**Need.** A suspended semiconducting monolayer is to serve as the reference in a study of how a silica substrate changes screening. A gate can hold its carrier density at $5\times10^{9}$, $3\times10^{10}$ or $2\times10^{11}\ \mathrm{cm^{-2}}$, checked by the Hall effect. More carriers make better contacts, so choose the highest setting that meets this condition: the carriers must disturb the calculation less than silica would disturb it for an undoped layer.

The disturbance is judged by $E_0$, the energy contributed by the grid cell around wave vector $q=0$ in an $N\times N$ grid. The condition must hold for both $N=12$ and $N=192$.

Silica enters through a capacitance measurement: with permittivity 3.9 below the layer and vacuum above, the mean is $\kappa=(3.9+1)/2=2.45$. Each curve pairs a carrier density with the $\kappa$ that lowers $E_0$ equally. The model layer has round values typical of MoS$_2$, including a screening length $r_0=40$ Å.

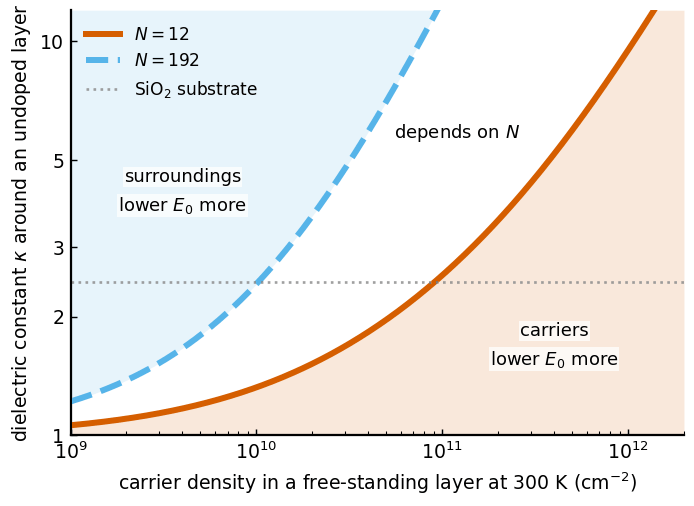

**Choice.** Follow the dotted line and mark the three settings on it. The highest lies in the orange region, where carriers win on both grids. The middle one lies in the white gap: it passes for $N=12$ and fails for $N=192$. Only $5\times10^{9}\ \mathrm{cm^{-2}}$ lies in the blue region, so that is the setting to use.

**Margin.** From there, move right to the dashed curve: the density could grow by a factor of about 2 before the condition fails. Now move down to the same curve instead. It is met at $\kappa\approx1.8$, so even surroundings noticeably weaker than silica would still outweigh these carriers. The carrier response is held at its long-wavelength value, which makes the curves size estimates; a factor of 2 is a sensible reserve.

**Why the finer grid is stricter.** The screened interaction is proportional to $1/D$, with

$$D_{\text{surroundings}}=\kappa q+r_0q^2,\qquad D_{\text{carriers}}=q+r_0q^2+q_s,$$

where $q_s$ is proportional to density in this range. The two are equal at $q=q_s/(\kappa-1)$. Below that wave vector carriers screen more strongly; above it, the surroundings do. Refining the grid shrinks the central cell onto the region where carriers are strongest.

The cell's radius shrinks 16-fold from $N=12$ to $N=192$. Without $r_0$, the tolerable density would shrink by the same factor. Compare the two crossings on the dotted line: their densities differ only about 9-fold. In the large cell, the layer's own screening $r_0q$ already weakens the interaction near the edge, so the centre counts for more and carriers gain influence there too.

A Hall density and a capacitance can therefore be exchanged for one another only once a wave-vector range is named. Here the grid names it, so the specification belongs to this calculation and is not a general purity limit for the layer.